# Throughput scaling of miniaturised multi-column electron systems

An electron-beam mask writer covers a fixed area either with one column or with a grid of smaller columns. Let $s$ be the factor by which every length of a column is multiplied, so that $s<1$ means miniaturisation. Voltage, beam angles and the absolute Coulomb blur at the substrate stay fixed. Then

$$I_{\rm col}\propto s^{-1},\qquad N_{\rm col}\propto s^{-2},\qquad I_{\rm tot}=N_{\rm col}I_{\rm col}\propto s^{-3}.$$

A four-column writer on the footprint of a single column has $s=1/2$. It carries twice the current per column and eight times the total current.

## Model and conventions

Electrons of charge $-e$ and mass $m$ are accelerated through the voltage $V$. Their Lorentz factor and speed are

$$\gamma=1+\frac{eV}{mc^2},\qquad v=c\sqrt{1-\gamma^{-2}} .$$

A collimated beam of radius $R$ drifts over a length $L$. A thin lens of focal length $f$ then focuses it on the substrate, which lies at the distance $f$ behind the lens. The convergence half-angle is $\alpha=R/f$ for small angles. Miniaturisation replaces $(L,f,R)$ by $(sL,sf,sR)$, which leaves $\alpha$ unchanged. Currents $I$ are positive magnitudes.

Random forces from neighbouring electrons shift the landing point of an electron by $\delta_x$ along a transverse axis $x$. A sinusoidal pattern of wave number $k$ is transferred with the contrast

$$M(k)=\left|\left\langle \exp(ik\delta_x)\right\rangle\right| .$$

The blur is defined as $w=1/k_*$, where $k_*$ is the smallest positive wave number at which $M=\exp(-1)$.

It is convenient to use the beam frame, which moves along the axis with speed $v$. The force there is the Coulomb force, with strength $C=e^2/(4\pi\varepsilon_0)$, as long as relative speeds are small compared with $c$. Transverse lengths and transverse momenta are the same in the beam frame and in the laboratory.

## Derivation 1: Holtsmark statistics of the drift

**Shift caused by one neighbour.** In the collimated drift, electrons of equal energy are at rest relative to each other in the beam frame. A neighbour at distance $r$, in a direction with cosine $\mu$ to the $x$ axis, exerts the force $F_x=-C\mu/r^2$. This force acts for the time $\tau=L/(\gamma v)$ and transfers the momentum $F_x\tau$. The laboratory slope changes by $F_x\tau/(\gamma mv)$, and the lens turns this slope into a landing shift $f$ times as large:

$$\delta_x=-\frac{a\mu}{r^2},\qquad a=\frac{CLf}{\gamma^2mv^2}=\frac{e^2Lf}{4\pi\varepsilon_0\gamma^2mv^2}.$$

**Density.** The laboratory density is $I/(\pi e vR^2)$. The beam is longer by the factor $\gamma$ in its own frame, so the density there is

$$n=\frac{I}{\pi e\gamma vR^2}.$$

**Sum over neighbours.** The neighbours are placed independently at random with uniform density $n$. For such a Poisson distribution, the average of the exponential is

$$M(k)=\exp\left[-n\int d^3r\left(1-\cos\frac{ka\mu}{r^2}\right)\right].$$

The imaginary part has cancelled because directions $\mu$ and $-\mu$ are equally likely. For $\mu>0$, substitute $u=ka\mu/r^2$. The radial integral becomes

$$\int_0^\infty r^2\left(1-\cos\frac{ka\mu}{r^2}\right)dr=\frac{(ka\mu)^{3/2}}{2}\int_0^\infty\frac{1-\cos u}{u^{5/2}}\,du .$$

Two integrations by parts, whose boundary terms vanish, reduce the last integral to a Fresnel integral:

$$\int_0^\infty\frac{1-\cos u}{u^{5/2}}\,du=\frac43\int_0^\infty\frac{\cos u}{\sqrt u}\,du=\frac43\sqrt{\frac{\pi}{2}}=\frac{2\sqrt{2\pi}}{3}.$$

The angular factor is

$$2\pi\int_{-1}^{1}|\mu|^{3/2}d\mu=\frac{8\pi}{5}.$$

Multiplying the factors gives

$$M(k)=\exp\left[-\frac{4n}{15}(2\pi ak)^{3/2}\right].$$

**Blur.** Setting the exponent to $-1$ at $k=1/w$ yields

$$w=2\pi a\left(\frac{4n}{15}\right)^{2/3}
=\frac{e^2Lf}{2\varepsilon_0\gamma^2mv^2}\left(\frac{4I}{15\pi e\gamma vR^2}\right)^{2/3}.$$

Solved for the current, this reads

$$I=\frac{15\pi e\gamma vR^2}{4}\left(\frac{2\varepsilon_0\gamma^2mv^2w}{e^2Lf}\right)^{3/2}.$$

**Scaling.** At fixed $V$ and $w$, the factor $R^2$ contributes $s^2$ and the factor $(Lf)^{-3/2}$ contributes $s^{-3}$. Hence $I_{\rm col}\propto s^{-1}$. If the column pitch also scales with $s$, each column occupies an area proportional to $s^2$. A fixed footprint therefore holds $N_{\rm col}\propto s^{-2}$ columns, and $I_{\rm tot}\propto s^{-3}$.

## Derivation 2: similarity of the electron trajectories

This route evaluates no force distribution. It compares a reference column, $s=1$, with a column scaled by $s$, electron by electron. It includes the forces in the converging beam behind the lens as well as those in the drift.

**Mapping the arrivals.** Electrons enter the reference column independently at the mean rate $I_1/e$. Each has an entry time, a transverse position and a slope. Multiply all entry times and positions by $s$ and keep the slopes. The stretched sequence again consists of independent arrivals, now at the mean rate $I_1/(se)$. It is therefore a statistically correct beam for the scaled column if that column carries

$$I_s=\frac{I_1}{s}.$$

**Mapping the paths.** Speeds and slopes are equal in both columns. A ray at height $sx$ in a lens of focal length $sf$ is deflected by the same angle as a ray at height $x$ in a lens of focal length $f$. Undisturbed paths therefore differ by a stretch of all lengths and times by $s$. The transformation to the beam frame is linear and preserves this stretch. If $\mathbf r_j(\tau)$ points from a chosen electron to electron $j$, then

$$\mathbf r_j^{(s)}(s\tau)=s\,\mathbf r_j^{(1)}(\tau).$$

**Mapping the landing shift.** A small change of slope shifts the landing point by a lever arm $h$ times that change. Before the lens $h=f$; behind it $h$ is the remaining distance to the substrate. Thus $h^{(s)}(s\tau)=s\,h^{(1)}(\tau)$. To first order in the forces, the landing shift is

$$\delta_x=-\frac{C}{\gamma mv}\sum_j\int \chi_j(\tau)\,h(\tau)\,\frac{x_j(\tau)}{|\mathbf r_j(\tau)|^3}\,d\tau .$$

Here $x_j$ is the $x$ component of $\mathbf r_j$. The factor $\chi_j$ is 1 while both electrons are between the column entrance and the substrate, and 0 otherwise. In the scaled column, the time element contributes $s$, the lever arm contributes $s$, and the Coulomb factor contributes $s^{-2}$:

$$\delta_x^{(s)}=s\cdot s\cdot s^{-2}\,\delta_x^{(1)}=\delta_x^{(1)} .$$

Each electron has the same landing shift as its partner in the reference column. The two shift distributions, and hence the two blurs, are equal.

**No other current gives an electron the same blur.** Choose an electron with fixed entry position and slope. For independent arrivals of the others, its contrast has the form

$$M(k)=\exp\left[-\frac{I}{e}\,G(k)\right],$$

where $G(k)$ is the integral of $1-\cos(k\delta)$ over the entry time and the distribution of entry position and slope of one neighbour, and $\delta$ is the shift caused by that neighbour. The function $G$ is continuous, non-negative, zero at $k=0$ and independent of $I$. The wave number $k_*$ is the first at which $G$ reaches $e/I$. A larger current lowers this level, so a continuous $G$ reaches it at a smaller wave number. The blur $1/k_*$ of the chosen electron therefore grows strictly with current, and $I_s=I_1/s$ is the one current that gives it the blur of its partner in the reference column.

**From column to system.** Let $P$ be the pitch of the reference columns. The current per unit footprint is $I_1/P^2$ at $s=1$. In the scaled system it is

$$\frac{I_1/s}{(sP)^2}=s^{-3}\,\frac{I_1}{P^2}.$$

Multiplication by the fixed footprint gives $I_{\rm tot}\propto s^{-3}$.

## Four columns against one

The single-column model has the assumed values $V=$ 50 kV, $L=$ 200 mm, $f=$ 100 mm, $R=$ 2 mm and $I=$ 2 µA. The convergence half-angle is 20 mrad. A two-by-two grid on the same footprint has $s=1/2$. The blurs in the table come from the formula of Derivation 1.

For the writing time, assume a dose $D=$ 1 C/m² over an exposed area $A=$ 50 cm². If the columns share this area equally, the beam-on time is $t=DA/I_{\rm tot}$, which scales as $s^3$.

| Quantity | Single column | Four columns |
|---|---:|---:|
| Drift length (mm) | 200 | 100 |
| Beam radius (mm) | 2 | 1 |
| Current per column (µA) | 2 | 4 |
| Total current (µA) | 2 | 16 |
| Coulomb blur $w$ (nm) | 2.69 | 2.69 |
| Beam-on time (s) | 2500 | 312 |

The factor of eight in total current consists of a factor of four from the number of columns and a factor of two from the higher current per column.

The Coulomb blur $w$ from Derivation 1 is plotted against the total current for both systems, at the fixed voltage $V=$ 50 kV and with $L=$ 200 mm, $f=$ 100 mm and $R=$ 2 mm in the single column and half these lengths in each of the four. At the blur of 2.69 nm, the single column carries 2 µA and the four columns together carry 16 µA; the same factor of eight separates the parallel lines at every other blur. Read at equal total current, the four columns have a quarter of the blur.

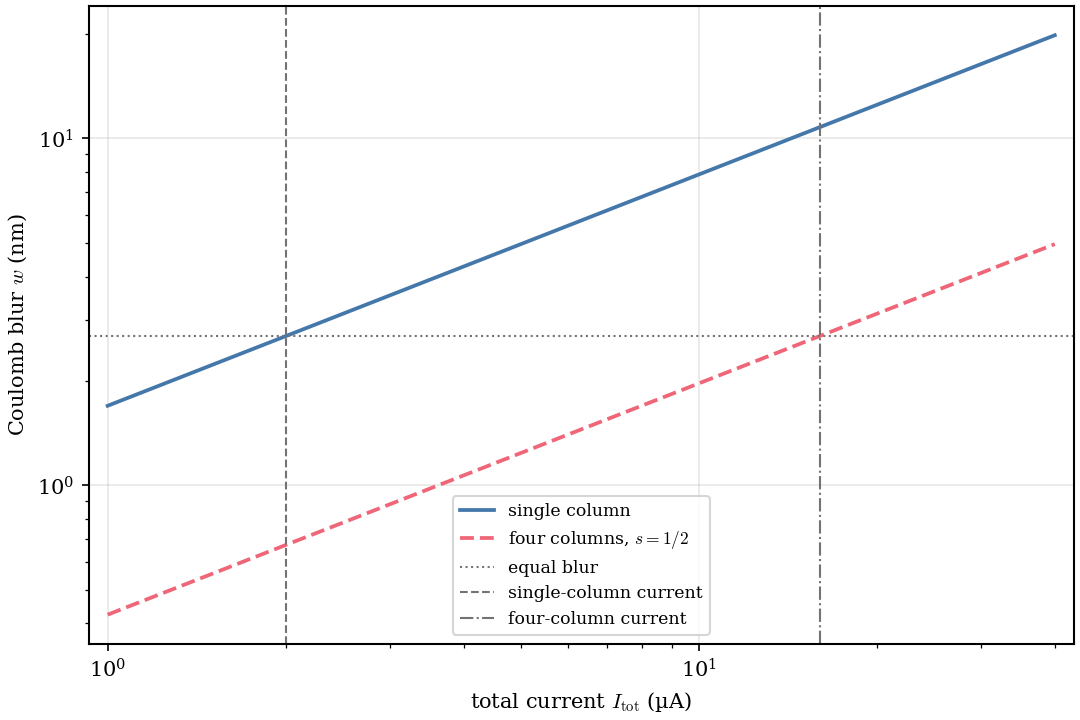

## What each route assumes

**Both routes** assume independent arrivals, forces treated to first order along undisturbed paths, and small relative speeds in the beam frame. They also assume that:

- the columns do not act on each other;
- the source supplies the higher current at the same angles;
- the column pitch shrinks with $s$, and $1/s$ is a whole number for a square grid;
- the insulation withstands electric fields raised by $1/s$, since fixed voltages now stand across gaps shortened by $s$.

The first-order condition becomes tighter in a smaller column: the shifts keep their absolute size while the electron spacings shrink with $s$.

**Derivation 1** further assumes equal energies, a collimated drift that supplies the whole blur, and a uniform density extending far beyond the range of the relevant neighbours. That range is $r_*=\sqrt{a/w}$, the distance at which one neighbour along the $x$ axis causes a shift of magnitude $w$. In the single-column model $r_*/R=$ 0.160.

The effect of the finite radius can be bounded for an electron on the axis, far from the ends of the drift. A sphere of radius $R$ around it lies inside the beam. Since $1-\cos q\le q^2/2$, all neighbours outside this sphere contribute to the exponent at $k=1/w$ at most

$$\frac{2\pi n r_*^4}{3R},$$

which is 0.0796 in the model, compared with a full exponent of 1. Because $n\propto s^{-3}$, $r_*\propto s$ and $R\propto s$ along the scaling path, this bound does not change with $s$.

**Derivation 2** needs neither a uniform density nor many neighbours within the beam radius. It needs strict geometric similarity: entry positions, beam radii, focal lengths and distances all scale by $s$, while the distributions of speed and slope remain fixed. It delivers the ratio of the allowed currents, whereas Derivation 1 also delivers the blur itself.